## Contact resistance with a resistive metal fed from the opposite end

### Premises and sign conventions

A contact of length $d$ and width $W$ occupies $0\le x\le d$. It consists of a semiconductor layer with sheet resistance $R_s$ beneath the contact, a metal layer with sheet resistance $R_m$, and an interface with specific contact resistivity $\rho_c$. All three are positive constants. The derivation rests on these premises:

1. The state is steady and nothing varies along the width. Each layer has one potential at each $x$, written $V_s(x)$ in the semiconductor and $V_m(x)$ in the metal. In the semiconductor, $V_s$ is the electrochemical potential of the carriers divided by their charge.
2. Both layers obey Ohm's law.
3. The interface is ohmic: the current density from semiconductor to metal is $J=(V_s-V_m)/\rho_c$.
4. The total current $I$ enters the semiconductor at $x=0$ and leaves the metal at $x=d$. No current crosses the other two layer ends.

Let $I_s(x)$ and $I_m(x)$ be the currents in the two layers, positive toward increasing $x$. Premise 4 gives

$$I_s(0)=I,\qquad I_m(0)=0,\qquad I_s(d)=0,\qquad I_m(d)=I .$$

The contact resistance is defined between the two ends that carry the external current:

$$R=\frac{V_s(0)-V_m(d)}{I}.$$

It therefore includes the voltage drop along the metal within the contact, and excludes every resistance outside $0\le x\le d$.

### Equation for the semiconductor current

A slice of length $dx$ has resistance $R_s\,dx/W$ in the semiconductor and $R_m\,dx/W$ in the metal. Ohm's law gives

$$\frac{dV_s}{dx}=-\frac{R_s I_s}{W},\qquad \frac{dV_m}{dx}=-\frac{R_m I_m}{W}.$$

The current lost by the semiconductor in the slice is $JW\,dx$, and the metal gains it. With the interface voltage $u=V_s-V_m$,

$$\frac{dI_s}{dx}=-\frac{W u}{\rho_c},\qquad \frac{dI_m}{dx}=+\frac{W u}{\rho_c}.$$

The sum $I_s+I_m$ is thus constant, and its value at $x=0$ is $I$. Hence $I_m=I-I_s$. Subtracting the two Ohm's-law equations gives

$$\frac{du}{dx}=-\frac{R_sI_s-R_m(I-I_s)}{W}=-\frac{(R_s+R_m)I_s-R_mI}{W}.$$

Differentiate the equation for $I_s$ once more and insert this slope:

$$\frac{d^2I_s}{dx^2}=-\frac{W}{\rho_c}\frac{du}{dx}=\frac{1}{L^2}\left(I_s-\frac{R_m}{R_s+R_m}I\right),\qquad L=\sqrt{\frac{\rho_c}{R_s+R_m}} .$$

The length $L$ is the transfer length of the pair of layers. Both sheet resistances enter it, because a voltage drop in either layer changes $u$.

### Current distribution

The constant $R_mI/(R_s+R_m)$ is a particular solution. To it is added a combination of $\sinh[(d-x)/L]$ and $\sinh(x/L)$, which are linearly independent solutions of the homogeneous equation for $d>0$. The first vanishes at $x=d$ and the second at $x=0$, so each boundary condition fixes one coefficient:

- At $x=0$ the homogeneous part must equal $I-R_mI/(R_s+R_m)=R_sI/(R_s+R_m)$.
- At $x=d$ it must equal $-R_mI/(R_s+R_m)$.

The result is

$$I_s(x)=\frac{I}{R_s+R_m}\left[R_m+\frac{R_s\sinh\frac{d-x}{L}-R_m\sinh\frac{x}{L}}{\sinh\frac dL}\right].$$

The interface voltage follows from $u=-(\rho_c/W)\,dI_s/dx$. Since $\rho_c/[L(R_s+R_m)]=L$,

$$u(x)=\frac{IL}{W\sinh\frac dL}\left[R_s\cosh\frac{d-x}{L}+R_m\cosh\frac{x}{L}\right].$$

For $I>0$ every term is positive, so current passes from semiconductor to metal at every point of the contact. The term with $R_s$ is largest at the entrance $x=0$, and the term with $R_m$ is largest at the exit $x=d$. A resistive metal thus adds a second region of current crowding at the far edge.

### Resistance between the terminals

Go from the semiconductor at $x=0$ across the interface, then along the metal to $x=d$:

$$V_s(0)-V_m(d)=u(0)+\bigl[V_m(0)-V_m(d)\bigr]=u(0)+\frac{R_m}{W}\int_0^d I_m\,dx .$$

The first part is

$$u(0)=\frac{IL}{W}\,\frac{R_s\cosh\frac dL+R_m}{\sinh\frac dL}.$$

For the second part, the metal current is

$$I_m(x)=\frac{I}{R_s+R_m}\left[R_s-\frac{R_s\sinh\frac{d-x}{L}-R_m\sinh\frac{x}{L}}{\sinh\frac dL}\right].$$

Both hyperbolic sines have the integral $L[\cosh(d/L)-1]$ over the contact. Therefore

$$\int_0^d I_m\,dx=\frac{I}{R_s+R_m}\left[R_sd+L(R_m-R_s)\frac{\cosh\frac dL-1}{\sinh\frac dL}\right].$$

In the sum of the two parts, the factor multiplying $L\cosh(d/L)/\sinh(d/L)$ is

$$R_s+\frac{R_m(R_m-R_s)}{R_s+R_m}=\frac{R_s^2+R_m^2}{R_s+R_m},$$

and the factor multiplying $L/\sinh(d/L)$ is

$$R_m-\frac{R_m(R_m-R_s)}{R_s+R_m}=\frac{2R_sR_m}{R_s+R_m}.$$

Division by $I$ gives the contact resistance:

$$\boxed{R=\frac1W\left\{\frac{R_sR_m\,d}{R_s+R_m}+\frac{L\left[(R_s^2+R_m^2)\cosh\frac dL+2R_sR_m\right]}{(R_s+R_m)\sinh\frac dL}\right\}}$$

### Check by dissipated power

The layer equations give

$$-\frac{d}{dx}\left(V_sI_s+V_mI_m\right)=\frac{R_sI_s^2+R_mI_m^2}{W}+\frac{Wu^2}{\rho_c}.$$

Integrate from $0$ to $d$. The boundary currents leave $I[V_s(0)-V_m(d)]=I^2R$ on the left, so

$$I^2R=\int_0^d\left[\frac{R_sI_s^2+R_mI_m^2}{W}+\frac{Wu^2}{\rho_c}\right]dx .$$

The right side is the Joule heat in the two layers and at the interface. It contains the squares of the distributions, whereas the path calculation used them linearly. For the test values $R_s=3$, $R_m=2$, $L=2/5$, $d=7/10$ and $W=2$ in consistent units, the integral with $I=1$ is 1.14440, and the boxed formula gives 1.14440.

### Limits

**Perfectly conducting metal.** Setting $R_m=0$ gives

$$R=\frac{R_sL_0}{W}\coth\frac{d}{L_0},\qquad L_0=\sqrt{\rho_c/R_s}.$$

**Short contact.** As $d/L\to0$, the square bracket in the boxed formula tends to $(R_s+R_m)^2$ and $\sinh(d/L)$ tends to $d/L$. Hence $WdR\to L^2(R_s+R_m)=\rho_c$, so $R\simeq\rho_c/(Wd)$, the resistance of a uniformly loaded interface.

**Long contact.** As $d/L\to\infty$, $\coth(d/L)\to1$ and $1/\sinh(d/L)\to0$. The resistance approaches the line

$$R\simeq\frac1W\left[\frac{R_sR_m}{R_s+R_m}\,d+L\,\frac{R_s^2+R_m^2}{R_s+R_m}\right].$$

The first term is the resistance of two layers conducting in parallel over the length $d$. The second collects the contributions of the two ends.

### Contact length of least resistance

The resistance diverges for $d\to0$ and grows linearly for large $d$, so it has a minimum. Differentiation of the boxed formula at fixed $L$ gives

$$W\frac{dR}{dd}=\frac{R_sR_m\sinh^2\frac dL-(R_s^2+R_m^2)-2R_sR_m\cosh\frac dL}{(R_s+R_m)\sinh^2\frac dL}.$$

Let $c=\cosh(d/L)$ and use $\sinh^2(d/L)=c^2-1$. The numerator vanishes when

$$(c-1)^2=\frac{(R_s+R_m)^2}{R_sR_m}.$$

Since $c>1$, the positive root applies:

$$\cosh\frac{d_*}{L}=1+\frac{R_s+R_m}{\sqrt{R_sR_m}} .$$

The numerator equals $R_sR_m(c-1)^2-(R_s+R_m)^2$, which increases with $c$ for $c>1$. The slope therefore changes sign once, from negative to positive, and $d_*$ is the single minimum. Inserting it in the boxed formula yields

$$R(d_*)=\frac{R_sR_m\,d_*+\sqrt{\rho_c}\left(R_s^{3/2}+R_m^{3/2}\right)}{W(R_s+R_m)} .$$

For this feeding geometry, lengthening the contact beyond $d_*$ raises its resistance: the added interface area lowers the resistance by less than the added current path raises it.

### Numerical illustration: indium tin oxide on p-GaN

Consider a model indium tin oxide electrode on a p-GaN layer. Current enters through the p-GaN at one edge and leaves through the oxide at the opposite edge. The oxide plays the part of the metal. The contact has length $d=200$ µm and width $W=200$ µm. The assumed parameters are $R_s=50000$ Ω per square for the p-GaN, $R_m=100$ Ω per square for the oxide, and $\rho_c=0.001$ Ω cm². The results below belong to this model.

The transfer length is $L=1.41$ µm, so $d/L=142$. The two terms of the boxed formula are

$$\frac{R_sR_md}{W(R_s+R_m)}=99.8\ \Omega,\qquad \frac{L\left[(R_s^2+R_m^2)\cosh\frac dL+2R_sR_m\right]}{W(R_s+R_m)\sinh\frac dL}=352\ \Omega .$$

Their sum is $R=452$ Ω. With $R_m=0$ and the other parameters unchanged, the resistance would be 354 Ω. The finite sheet resistance of the electrode thus raises the result by 27.9 percent.

The length of least resistance is $d_*=5.43$ µm, where $R(d_*)=356$ Ω. The chosen contact is longer than $d_*$, and shortening it to $d_*$ at the same width would lower its resistance by 96.7 Ω.

The plot below shows $R$ against the contact length $d$ for the resistive oxide and for $R_m=0$, with $W=200$ µm and the other parameters held at their values above. The two curves nearly coincide for short contacts. Beyond $d_*$ the curve for $R_m=0$ levels off, whereas that for the resistive oxide passes its shallow minimum and rises.

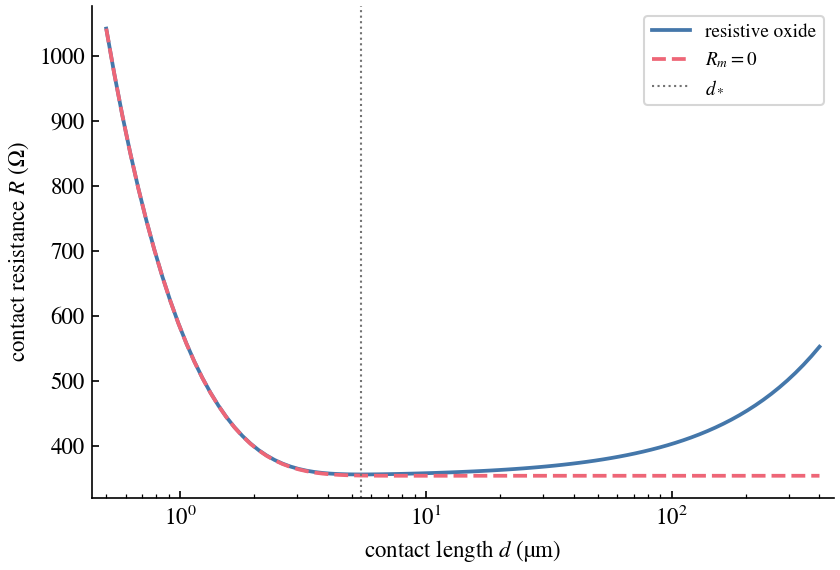

